\section{Glide-limited threading density in a metamorphic buffer}

A metamorphic buffer is grown at rate $r$ on a (001) substrate, and its composition is graded so that the magnitude $f$ of the misfit to the substrate rises with thickness $h=rt$ at the constant gradient $g=df/dh$. Misfit dislocations in the buffer supply a plastic strain of magnitude $\delta$. The topmost layer keeps the elastic strain
\begin{equation}
\varepsilon=f-\delta .
\label{eq:strain}
\end{equation}
All strains are treated to first order, and $f$, $\delta$ and $\varepsilon$ are magnitudes, so the equations hold for compression and for tension. The two orthogonal $\langle110\rangle$ directions of the interface carry equal misfit.

A threading dislocation, or thread, runs from the end of a misfit segment to the surface. Its speed $v$ is the rate at which that segment lengthens, and $\rho$ is the number of threads per unit area of surface. The model rests on four premises.
\begin{itemize}
\item New misfit length comes from the glide of existing threads.
\item New segments lie below the layer in which $\varepsilon$ is counted.
\item The drive on a thread is represented by the single strain $\varepsilon$.
\item The in-plane shears and the tilts produced by different dislocations cancel in the sum.
\end{itemize}
The problems below lead from the stress on one thread to the density that a steadily relaxing buffer requires.

\subsection*{Problem 1: from elastic strain to glide speed}

A cubic layer with elastic constants $C_{11}$ and $C_{12}$ has the in-plane strain $\varepsilon$ in both directions and a free (001) surface. Find the shear stress $\tau$ resolved on the glide plane with unit normal $\mathbf n=(1,-1,-1)/\sqrt3$ along the unit slip direction $\mathbf s=(1,0,1)/\sqrt2$. The glide speed is thermally activated and follows a power law in stress,
\begin{equation}
v=V\left(\frac{\tau}{\tau_0}\right)^{m}e^{-U/kT},\qquad m>0,
\label{eq:stresslaw}
\end{equation}
with prefactor $V$, reference stress $\tau_0$ and activation energy $U$. Rewrite this law in terms of $\varepsilon$.

\paragraph{Solution.} Vector components refer to the cube axes, with $z$ along the growth direction. The free surface requires
\begin{equation}
\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\end{equation}
The in-plane normal stress is then
\begin{equation}
\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}
The stress tensor is $\sigma(\mathbf 1-\hat{\mathbf z}\hat{\mathbf z}^{T})$. Since the slip direction lies in the glide plane, $\mathbf s\cdot\mathbf n=0$, and the resolved stress is
\begin{equation}
\tau=\left|\sigma\,(\mathbf s\cdot\mathbf n-s_zn_z)\right|
=\sigma\,\frac{1}{\sqrt2}\,\frac{1}{\sqrt3}
=\frac{M\varepsilon}{\sqrt6}.
\label{eq:tau}
\end{equation}
Every $\{111\}$ plane has $|n_z|=1/\sqrt3$, and every $\langle110\rangle$ slip direction inclined to the surface has $|s_z|=1/\sqrt2$. All inclined slip systems therefore feel the same magnitude of resolved stress. A slip direction parallel to the surface has $s_z=0$ and feels none. Substitution of \eqref{eq:tau} into \eqref{eq:stresslaw} gives
\begin{equation}
v=v_0\,\varepsilon^{m}e^{-U/kT},
\qquad
v_0=V\left(\frac{M}{\sqrt6\,\tau_0}\right)^{m}.
\label{eq:strainlaw}
\end{equation}
The coefficient $v_0$ has the dimension of a speed because $\varepsilon$ is a pure number.

\subsection*{Problem 2: the strain relieved by misfit length}

The slip system of Problem 1 belongs to a dislocation with Burgers vector $\mathbf b=(a/2)[101]$, where $a$ is the cubic lattice parameter. Its misfit segment lies along $\mathbf u=(1,1,0)/\sqrt2$. Find the part $b_{\mathrm{eff}}$ of the Burgers vector that relieves misfit, and the plastic strain of an array with misfit length $N$ per unit area. Confirm the strain from the area swept on the glide plane.

\paragraph{Solution.} The direction in the interface perpendicular to the line is $\mathbf e=(1,-1,0)/\sqrt2$. The three orthogonal components of the Burgers vector are
\begin{equation}
\mathbf b\cdot\mathbf u=\frac{a}{2\sqrt2},\qquad
\mathbf b\cdot\mathbf e=\frac{a}{2\sqrt2},\qquad
\mathbf b\cdot\hat{\mathbf z}=\frac a2 .
\end{equation}
Their squares add up to $a^2/2=|\mathbf b|^2$. The first component is a screw part and produces in-plane shear. The third produces tilt. The second changes the in-plane length across the line, so
\begin{equation}
b_{\mathrm{eff}}=\frac{a}{2\sqrt2}=\frac{|\mathbf b|}{2}.
\label{eq:beff}
\end{equation}

Parallel lines with length $N$ per unit area have spacing $1/N$. A distance $L$ along $\mathbf e$ crosses $NL$ lines, each of which contributes the displacement $b_{\mathrm{eff}}$. For lines of the relieving sign,
\begin{equation}
\delta=\frac{NL\,b_{\mathrm{eff}}}{L}=N\,b_{\mathrm{eff}} .
\label{eq:delta}
\end{equation}
This is the strain along $\mathbf e$. The displacement does not change along $\mathbf u$, so the array relieves no normal strain in that direction. A second array, with lines along $\mathbf e$, is needed to relieve the strain along $\mathbf u$.

The swept area gives the same strain. The glide plane makes an angle $\theta$ with the interface, where $\cos\theta=|n_z|=1/\sqrt3$ and $\sin\theta=\sqrt{2/3}$. In a layer of thickness $d$, a thread that lays down a length $l$ sweeps the area $ld/\sin\theta$. The swept area per unit volume is thus $N/\sin\theta$, and slip by $\mathbf b$ on it produces the normal strain
\begin{equation}
\delta=\frac{N}{\sin\theta}\,(\mathbf b\cdot\mathbf e)(\mathbf n\cdot\mathbf e)
=N\,\mathbf b\cdot\mathbf e ,
\end{equation}
because $\mathbf n\cdot\mathbf e=\sqrt{2/3}=\sin\theta$. This agrees with \eqref{eq:delta}.

\subsection*{Problem 3: the density required for steady relaxation}

Threads of densities $\rho_1$ and $\rho_2$ serve the two orthogonal arrays and move at speeds $v_1$ and $v_2$. Find the total density for which the elastic strain stays constant in both directions. Specialise to equal speeds, and determine how a difference of speeds at fixed mean speed changes the requirement.

\paragraph{Solution.} In a time $dt$, each thread of array $i$ adds a misfit length $v_i\,dt$. The length per unit area grows at the rate $\dot N_i=\rho_iv_i$, and \eqref{eq:delta} gives $\dot\delta_i=b_{\mathrm{eff}}\rho_iv_i$. Growth raises the misfit of the top layer at the rate $\dot f=gr$. The time derivative of \eqref{eq:strain} is therefore
\begin{equation}
\dot\varepsilon_i=gr-b_{\mathrm{eff}}\,\rho_i v_i,\qquad i=1,2 .
\label{eq:balance}
\end{equation}
Constant strain in both directions requires $\rho_i=gr/(b_{\mathrm{eff}}v_i)$, and the total is
\begin{equation}
\rho=\rho_1+\rho_2=\frac{gr}{b_{\mathrm{eff}}}\left(\frac1{v_1}+\frac1{v_2}\right).
\label{eq:twospeeds}
\end{equation}
For $v_1=v_2=v$, half of the threads serve each direction, and
\begin{equation}
\boxed{\;\rho=\frac{2gr}{b_{\mathrm{eff}}\,v}
=\frac{2gr}{b_{\mathrm{eff}}\,v_0\,\varepsilon^{m}}\,e^{U/kT}\;}
\label{eq:main}
\end{equation}
The factor 2 arises because one moving thread relieves strain in one direction, while growth supplies misfit in two. The sum of the two balances states the same fact: $b_{\mathrm{eff}}\rho v=2gr$.

For unequal speeds, write $v_{1,2}=\bar v\pm w$ with $0\le w<\bar v$. Equation \eqref{eq:twospeeds} becomes
\begin{equation}
\rho=\frac{2gr}{b_{\mathrm{eff}}\,\bar v}\;\frac{1}{1-(w/\bar v)^2}.
\end{equation}
At fixed mean speed, the required density is smallest for $w=0$ and grows as the speeds separate, because the slower set needs more additional threads than the faster set saves.

\subsection*{Problem 4: how the buffer reaches the steady state}

Let the density $\rho$ be fixed and divided equally between the two directions, with the speed law \eqref{eq:strainlaw} in both. Show that the strain approaches a steady value, find the thickness over which it does so, and solve the case $m=2$ for a buffer that starts with $f=\varepsilon=0$. Find also the distance that a thread has travelled by thickness $h$.

\paragraph{Solution.} With $\rho_i=\rho/2$ and $dh=r\,dt$, the balance \eqref{eq:balance} takes the form
\begin{equation}
\frac{d\varepsilon}{dh}=g\left[1-\left(\frac{\varepsilon}{\varepsilon_*}\right)^{m}\right],
\qquad
\varepsilon_*=\left(\frac{2gr\,e^{U/kT}}{b_{\mathrm{eff}}\,\rho\,v_0}\right)^{1/m}.
\label{eq:ode}
\end{equation}
The right-hand side is positive below $\varepsilon_*$ and negative above it, so the strain moves towards $\varepsilon_*$ from either side. Setting $\varepsilon=\varepsilon_*$ and solving for $\rho$ returns \eqref{eq:main}. The result can thus be read in two ways: a permitted strain fixes the density required, and an existing density fixes the strain that remains.

For a small deviation $\eta=\varepsilon-\varepsilon_*$, linearisation gives
\begin{equation}
\frac{d\eta}{dh}=-\frac{\eta}{\ell},\qquad \ell=\frac{\varepsilon_*}{mg}.
\label{eq:ell}
\end{equation}
The deviation decays exponentially over the thickness $\ell$. For a start at zero strain, separation of variables gives the thickness at which $\varepsilon=q\varepsilon_*$, with $0<q<1$:
\begin{equation}
h_q=\frac{\varepsilon_*}{g}\int_0^{q}\frac{dx}{1-x^{m}} .
\end{equation}
For $m=2$ the integral is $\operatorname{artanh}q$, and inversion yields
\begin{equation}
\varepsilon(h)=\varepsilon_*\tanh\!\left(\frac{gh}{\varepsilon_*}\right).
\label{eq:tanh}
\end{equation}

The distance travelled follows from integration of \eqref{eq:balance} over time, with $f=gh$:
\begin{equation}
\Lambda(h)=\int_0^{t}v\,dt'=\frac{2\,[\,gh-\varepsilon(h)\,]}{b_{\mathrm{eff}}\,\rho}.
\label{eq:path}
\end{equation}
A lower density is paid for by a longer path of each thread. If threads stop or leave at an edge before they have covered this path, a constant density of moving threads requires that they be replaced.

\subsection*{Problem 5: growth time and temperature}

A steadily relaxing part of the buffer raises the misfit by $\Delta f$ in a time $t_s$. Express the required density in these quantities. Then compare growth at temperatures $T_1$ and $T_2$ when (a) strain and growth rate, (b) density and growth rate, or (c) strain and density are held fixed. The gradient $g$ and the parameters of the speed law are the same at both temperatures.

\paragraph{Solution.} In the steady part, $gr=\Delta f/t_s$. Equation \eqref{eq:main} becomes
\begin{equation}
\rho=\frac{2\,\Delta f}{b_{\mathrm{eff}}\,v\,t_s}.
\label{eq:time}
\end{equation}
The thickness has dropped out. At a given strain and temperature, a thin part with a steep gradient and a thick part with a gentle one need the same density if both add the same misfit in the same time.

For the temperature, define
\begin{equation}
Q=\exp\!\left[\frac{U}{k}\left(\frac1{T_2}-\frac1{T_1}\right)\right],
\label{eq:Q}
\end{equation}
which exceeds 1 for $T_2<T_1$ and $U>0$. At equal strain, the speed at $T_2$ is $1/Q$ times the speed at $T_1$. The steady balance then gives
\begin{equation}
\text{(a)}\ \frac{\rho_{T_2}}{\rho_{T_1}}=Q,\qquad
\text{(b)}\ \frac{\varepsilon_{T_2}}{\varepsilon_{T_1}}=Q^{1/m},\qquad
\text{(c)}\ \frac{r_{T_2}}{r_{T_1}}=\frac1Q .
\end{equation}
Cooler growth has to be paid for in threads, in residual strain or in time. In case (a), the differential form is $\partial\ln\rho/\partial T=-U/(kT^2)$.

\subsection*{Problem 6: a model InGaP buffer on GaP}

An InGaP buffer on GaP is grown at 750 $^\circ$C with the data of the table. The buffer is a model: its glide parameters and lattice parameter are assumed, and the alloy is assumed to have the elastic constants of GaP, for which the compiled values of Råsander (2015) are used. Find the threading density required for steady relaxation at the permitted elastic strain. Check that the buffer is thick enough to reach the steady state from zero strain, and find the cost of growth at 700 $^\circ$C.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
growth rate $r$ & 1 nm/s & given\\
buffer thickness $H$ & 4000 nm & given\\
misfit at the top $f(H)$ & 2 \% & given\\
permitted elastic strain $\varepsilon$ & 0.1 \% & given\\
$C_{11}$ of GaP & 140 GPa & compiled\\
$C_{12}$ of GaP & 62 GPa & compiled\\
lattice parameter $a$ & 0.55 nm & assumed\\
speed prefactor $V$ & 1000 m/s & assumed\\
reference stress $\tau_0$ & 0.01 GPa & assumed\\
stress exponent $m$ & 2 & assumed\\
activation energy $U$ & 2 eV & assumed\\
\end{tabular}
\end{center}

\paragraph{Solution.} \emph{Stress and speed.} Equation \eqref{eq:M} gives $M$ = 147 GPa, and \eqref{eq:tau} gives a resolved stress of 0.0600 GPa. The absolute temperature is 1023.15 K, so $U/kT$ = 22.7. The speed law then gives $v$ = 5080 nm/s.

\emph{Density.} The misfit gradient $g=f(H)/H$ is 0.500 \% per micrometre, and growth supplies misfit at the rate $gr$ = 5.00 × 10⁻⁶ s$^{-1}$. From \eqref{eq:beff}, $b_{\mathrm{eff}}$ = 0.194 nm. The main result \eqref{eq:main} yields
\begin{center}
$\rho$ = 1.01 × 10⁶ cm$^{-2}$.
\end{center}
Half of these threads extend misfit lines along each of the two $\langle110\rangle$ directions. This density belongs to the model with its assumed parameters.

\emph{Approach to the steady state.} With this density present from the start, $\varepsilon_*$ equals the permitted strain. The decay thickness \eqref{eq:ell} is 100 nm. By \eqref{eq:tanh}, the strain reaches the fraction 0.99 of its steady value at a thickness of 529 nm, which is less than a fifth of the buffer. The thickness therefore suffices for the steady state to be approached to this fraction.

The elastic strain first rises along a common line and then levels off, at a smaller thickness and a lower value when more threads are present. The curves show \eqref{eq:tanh} for the density $\rho$ found above, a quarter of it and four times it, with the temperature of 750 $^\circ$C, the growth rate of 1 nm/s and the misfit gradient of 0.500 \% per micrometre held fixed.

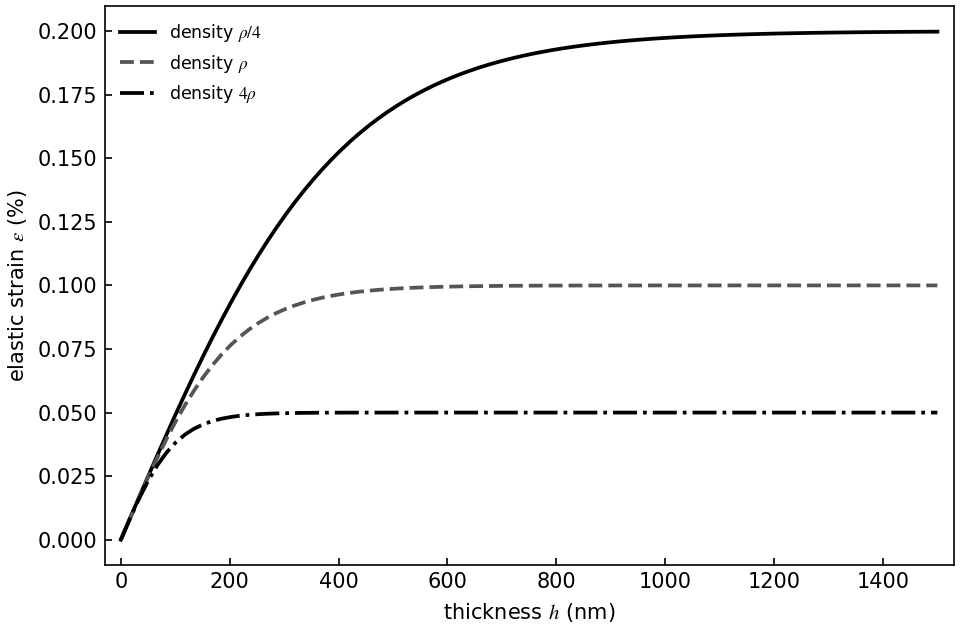

\emph{Path of a thread.} By the end of growth, \eqref{eq:path} gives a distance of 1.93 cm. The density found above must remain mobile over this distance, or the threads lost on the way must be replaced.

\emph{Cooler growth.} For 700 $^\circ$C, equation \eqref{eq:Q} gives $Q$ = 3.21. There are three ways to meet the steady balance:
\begin{itemize}
\item At the same strain and growth rate, the required density rises to 3.25 × 10⁶ cm$^{-2}$.
\item At the original density and growth rate, the steady elastic strain rises to 0.179 \%.
\item At the original density and strain, the growth rate has to fall to 0.312 nm/s, which lengthens the run from 4000 s to 1.28 × 10⁴ s.
\end{itemize}